Carrier ceiling from arsenic–vacancy pairs

Take a model of arsenic in silicon in equilibrium at 800 °C, where kT = 0.0925 eV. The donors, of total density N_D, are dilute and independent. Each has two states: substitutional, D⁺, or bound to a vacancy as the negative pair DV⁻. The surface acts as a reservoir of vacancies.

Conduction electrons have the Boltzmann density n = N_c exp(μ/kT), where N_c is the effective density of states and μ is the Fermi level measured from the conduction-band edge. Holes are left out (n ≫ n_i, the intrinsic density), as are other charged defects. Brackets around a species denote its density.

Predict: how many electrons does forming one pair consume?

Two, because the charge changes from +1 to −1:

D⁺ + V⁰ + 2e⁻ ⇌ DV⁻.

Let E be the fixed energy of forming a pair from D⁺, with the removed silicon atom placed at the surface and both electrons taken from the band edge. The vacancy occupies one of g = 4 equivalent neighbouring sites; no other pair entropy is included. The grand-canonical weights of D⁺ and DV⁻ are then 1 and w = g exp((2μ − E)/kT). Eliminating μ gives

w = [DV⁻]/[D⁺] = Kn², with K = g exp(−E/kT)/N_c².

Predict: what does charge neutrality require?

The two states have probabilities 1/(1 + w) and w/(1 + w). Neutrality, n = [D⁺] − [DV⁻], therefore reads

n = N_D (1 − Kn²)/(1 + Kn²).

Predict: as N_D grows, does n diverge, peak or level off?

Put x = n√K and y = N_D√K. A positive n requires x < 1, and solving for y gives the closed form

y = x(1 + x²)/(1 − x²),

dy/dx = (1 + 4x² − x⁴)/(1 − x²)².

The slope is positive for 0 < x < 1, and y runs from 0 to infinity. Each N_D thus has a single n, which rises monotonically toward the ceiling

n* = K^(−1/2) = N_c exp(E/2kT)/√g

without reaching it. Since y(1 − x) → 1 as x → 1, the relative shortfall 1 − n/n* approaches n*/N_D.

The electron density follows the line n = N_D at low doping, bends away as N_D nears n*, and then flattens just below the ceiling. The plot shows x = n/n* against y = N_D/n* on logarithmic axes, so the same curve holds for every value of K.

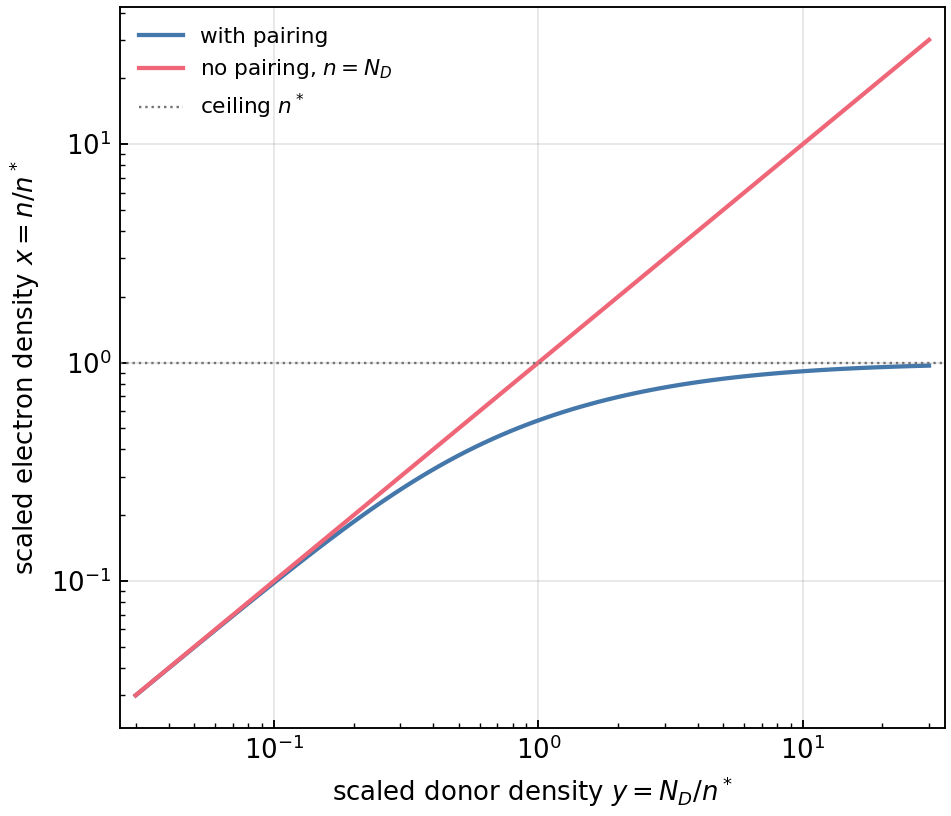

Assume N_c = 2 × 10²⁰ cm⁻³ and E = −0.2 eV. The model then has K = 8.69 × 10⁻⁴⁰ cm⁶ and n* = 3.39 × 10¹⁹ cm⁻³, and gives these values:

N_D (cm⁻³) | n (cm⁻³) | n/N_D | paired fraction
2 × 10¹⁹ | 1.41 × 10¹⁹ | 0.705 | 0.147
10²⁰ | 2.60 × 10¹⁹ | 0.260 | 0.370
5 × 10²⁰ | 3.18 × 10¹⁹ | 0.0636 | 0.468

Predict: do nearly all donors end up paired?

No. The paired fraction x²/(1 + x²) tends to 1/2, so the paired half compensates the unpaired half. The Fermi level approaches the value at which w = 1:

μ* = (E − kT ln g)/2 = −0.164 eV.

Predict: which parts of the model does the general statement need?

It needs neutrality, the balance N_D = [D⁺] + [DV⁻], and the law [DV⁻] = K[D⁺]n² with K independent of doping. These three yield the same function y(x) and the ceiling K^(−1/2), whatever sets K. The two-state model satisfies them and supplies a formula for K.

The n² law rests on Boltzmann statistics. With Fermi–Dirac electrons, N_D = n(1 + w)/(1 − w) still diverges as μ rises to μ*. The ceiling becomes N_c F(μ*/kT), where F is the Fermi–Dirac integral of order 1/2, normalised so that F(η) approaches exp η for large negative η. In the model this is 3.20 × 10¹⁹ cm⁻³, which lies 5.5% below K^(−1/2).